\section*{Eddy loss of a spherical copper nodule}

A conducting sphere in an alternating magnetic field absorbs power through eddy currents. We express this power as the area of flat metal that would absorb the same amount. With sphere radius $a$ and skin depth $\delta$, the equivalent area is
\begin{equation}
A=6\pi a^2\left[\frac{\sinh 2s+\sin 2s}{\cosh 2s-\cos 2s}-\frac1s\right],\qquad s=\frac a\delta ,
\label{eq:result}
\end{equation}
with the limits
\begin{equation}
A\to 6\pi a^2\quad(\delta\ll a),\qquad
A\to\frac{8\pi a^5}{15\,\delta^3}\quad(\delta\gg a).
\label{eq:limits}
\end{equation}

\subsection*{Premises and conventions}

\begin{itemize}
\item The sphere is homogeneous and nonmagnetic (permeability $\mu_0$), and obeys the local Ohm law $\mathbf J=\sigma\mathbf E$.
\item Fields are real parts of complex amplitudes times $e^{i\omega t}$. The applied field is $H_0\hat{\mathbf z}$, with $H_0$ a real peak amplitude. The axis $\hat{\mathbf z}$ lies in the plane of the foil, so the field is tangential to the foil.
\item The sphere is isolated: neither the foil nor other nodules alter its applied field. The surroundings are modelled as vacuum.
\item The radius is small compared with $c/\omega$, and $\omega\varepsilon_0\ll\sigma$. Displacement current is therefore dropped inside and outside.
\item The loss computed is the magnetic one. Currents driven by an applied electric field normal to the foil are not included.
\end{itemize}
The skin depth and the complex wave number are
\begin{equation}
\delta=\sqrt{\frac{2}{\omega\mu_0\sigma}},\qquad k=\frac{1+i}{\delta},\qquad k^2=i\omega\mu_0\sigma .
\label{eq:skin}
\end{equation}

\subsection*{The flat reference}

In a flat conductor much thicker than $\delta$, a tangential surface field $H_0$ decays with depth $x$ as $H_0e^{-kx}$. The current density has magnitude $|k|H_0e^{-x/\delta}$, with $|k|^2=2/\delta^2$. The time-averaged loss per area is
\begin{equation}
p=\frac{1}{2\sigma}\int_0^\infty\frac{2H_0^2}{\delta^2}e^{-2x/\delta}\,dx=\frac{H_0^2}{2\sigma\delta}.
\label{eq:flat}
\end{equation}
If the sphere absorbs the power $P$, its equivalent area is $A=P/p$.

\subsection*{Field of the sphere}

Use spherical coordinates about $\hat{\mathbf z}$. Faraday's law, $\nabla\times\mathbf E=-i\omega\mu_0\mathbf H$, gives the applied uniform field the azimuthal electric field $-\tfrac{i}{2}\omega\mu_0H_0\,r\sin\theta$. We therefore try
\begin{equation}
E_\varphi=-\frac{i\omega\mu_0H_0}{2}\,u(r)\sin\theta .
\label{eq:ansatz}
\end{equation}
This field is free of divergence and has no component normal to the sphere, so it creates no surface charge. Taking the curl of Faraday's law and using $\nabla\times\mathbf H=\sigma\mathbf E$ inside and $\nabla\times\mathbf H=0$ outside, we find
\begin{equation}
u''+\frac{2u'}{r}-\frac{2u}{r^2}=
\begin{cases}k^2u,&r<a,\\0,&r>a.\end{cases}
\label{eq:radial}
\end{equation}
The inner solution must be finite at the centre, and the outer one must approach $u=r$ far away. Hence
\begin{equation}
u=C\,g(kr)\ (r<a),\qquad u=r+\frac{D}{r^2}\ (r>a),\qquad
g(x)=\frac{\cosh x}{x}-\frac{\sinh x}{x^2}.
\label{eq:solutions}
\end{equation}

Tangential $\mathbf E$ is continuous, so $u$ is continuous. Faraday's law gives
\begin{equation}
H_\theta=-\frac{H_0}{2}\left(u'+\frac ur\right)\sin\theta .
\label{eq:Htheta}
\end{equation}
This component is continuous too, because a finite conductivity carries no surface current sheet. Thus $u'$ is continuous. The outer solution obeys $2u/a+u'=3$ at $r=a$, since the terms in $D$ cancel. Inserting the inner solution, with $z=ka$, gives
\begin{equation}
\frac Ca\left[2g(z)+z\,g'(z)\right]=3 .
\label{eq:match}
\end{equation}
The bracket simplifies. Since $x^2g=x\cosh x-\sinh x$, differentiation gives $x^2g'+2xg=x\sinh x$, or $2g+xg'=\sinh x$. Therefore
\begin{equation}
C=\frac{3a}{\sinh z},\qquad
w\equiv\frac{u(a)}{a}=\frac{3\,(z\coth z-1)}{z^2}.
\label{eq:w}
\end{equation}
All field equations and boundary conditions are now satisfied.

\subsection*{Absorbed power}

By Poynting's theorem, the absorbed power is the mean energy flow into the surface. The radial component of $\mathbf E\times\mathbf H^*$ is $-E_\varphi H_\theta^*$, so
\begin{equation}
P=\frac12\,\mathrm{Re}\oint E_\varphi H_\theta^*\,dS .
\label{eq:poynting}
\end{equation}
At the surface $u'+u/a=3-w$. Equations \eqref{eq:ansatz} and \eqref{eq:Htheta} then give
\begin{equation}
E_\varphi H_\theta^*=\frac{i\omega\mu_0H_0^2a}{4}\,w\,(3-w^*)\sin^2\theta .
\end{equation}
The term $|w|^2$ is real and, multiplied by $i$, drops out of the real part. With $\oint\sin^2\theta\,dS=8\pi a^2/3$,
\begin{equation}
P=-\pi\omega\mu_0H_0^2a^3\,\mathrm{Im}\,w .
\label{eq:power}
\end{equation}
Divide by $p$ and use $\omega\mu_0=2/(\sigma\delta^2)$:
\begin{equation}
A=-\frac{4\pi a^3}{\delta}\,\mathrm{Im}\,w
=6\pi a\delta\left[\mathrm{Re}(z\coth z)-1\right].
\label{eq:area}
\end{equation}
The second form follows from $z=(1+i)s$ and $z^2=2is^2$. Finally,
\begin{equation}
\coth[(1+i)s]=\frac{\sinh2s-i\sin2s}{\cosh2s-\cos2s}
\end{equation}
gives
\begin{equation}
\mathrm{Re}(z\coth z)=s\,\frac{\sinh2s+\sin2s}{\cosh2s-\cos2s},
\end{equation}
and substitution into \eqref{eq:area} yields \eqref{eq:result}.

\subsection*{The two limits}

\textbf{Skin depth much smaller than the radius.} For $s\to\infty$ the fraction in \eqref{eq:result} tends to 1 and $1/s$ tends to 0, so $A\to6\pi a^2$. The factor has a direct reading. Here $w\to0$, and the surface field becomes $|H_\theta|=\tfrac32H_0\sin\theta$. Weighting the surface by $|H_\theta|^2/H_0^2$ gives $\tfrac94\cdot\tfrac{8\pi}{3}a^2=6\pi a^2$.

\textbf{Skin depth much larger than the radius.} For small $z$,
\begin{equation}
z\coth z=1+\frac{z^2}{3}-\frac{z^4}{45}+O(z^6).
\end{equation}
The term in $z^2$ is imaginary, while $z^4=-4s^4$. Thus $\mathrm{Re}(z\coth z)-1\to4s^4/45$, and
\begin{equation}
A\to6\pi a\delta\,\frac{4a^4}{45\,\delta^4}=\frac{8\pi a^5}{15\,\delta^3}.
\end{equation}
Relative to the cross section $\pi a^2$ of the sphere, this is $\tfrac{8}{15}(a/\delta)^3$, which vanishes as $a/\delta\to0$. In this limit a small nodule adds little magnetic loss compared with flat metal of its own cross section.

\textbf{Check through Joule heat.} The power is also $P=\tfrac12\sigma\int|E_\varphi|^2dV$. Dividing by $p$ gives
\begin{equation}
A=\frac{8\pi}{3\delta^3}\int_0^a r^2|u(r)|^2\,dr .
\label{eq:joule}
\end{equation}
For $\delta\gg a$ the applied field penetrates unchanged, $u=r$, and the integral is $a^5/5$. This reproduces the second limit without the surface calculation.

\subsection*{Illustration: a nodule at microwave frequency}

Take a nodule of radius $a=1\ \mu\mathrm m$ at 10 GHz. Both nodule and flat foil are model metals with an assumed conductivity of 60 $\mathrm{A\,V^{-1}\,\mu m^{-1}}$. Equation \eqref{eq:skin} gives
\begin{equation}
\delta=0.650\ \mu\mathrm m,\qquad s=\frac a\delta=1.54.
\end{equation}
The length $c/\omega$ is 4.77 mm, far above the radius, as the premises require. The equivalent areas are:

\begin{center}
\begin{tabular}{lc}
Formula & $A$ ($\mu\mathrm m^2$)\\ \hline
Full result \eqref{eq:result} & 5.05\\
Limit $6\pi a^2$ & 18.8\\
Limit $8\pi a^5/(15\delta^3)$ & 6.11
\end{tabular}
\end{center}

Numerical integration of the Joule heat in \eqref{eq:joule} gives 5.05 $\mu\mathrm m^2$, in agreement with the full result. Both limiting formulas overestimate the area here: the first by a factor of 3.74, the second by a factor of 1.21. The radius exceeds the skin depth, so the condition $\delta\gg a$ is not met, and the conclusion about small nodules does not carry over. The model nodule absorbs 1.61 times as much as flat metal of area $\pi a^2$ carrying the same field.

The comparison of the full result \eqref{eq:result} with its two limits \eqref{eq:limits} is plotted as $A/(\pi a^2)$ against $s=a/\delta$, the only parameter on which this ratio depends. The full curve follows the cubic law at small $s$ and bends over towards the constant 6 at large $s$. The model nodule, marked at $s=1.54$, lies in the transition between them, where the full curve runs below both limits.

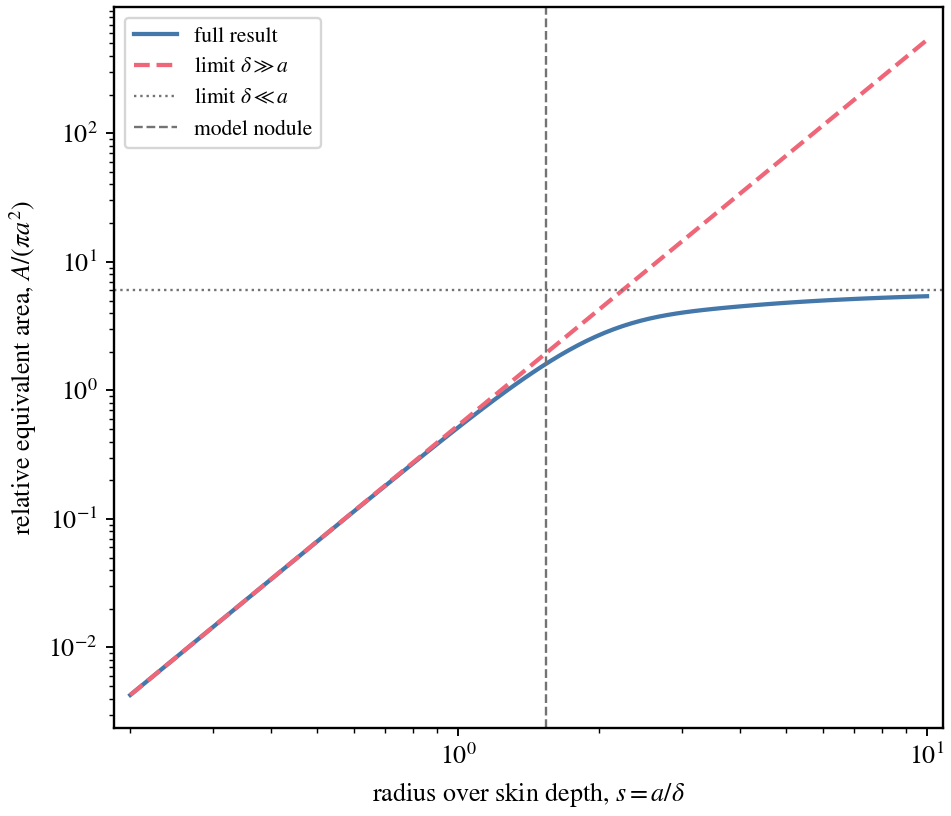

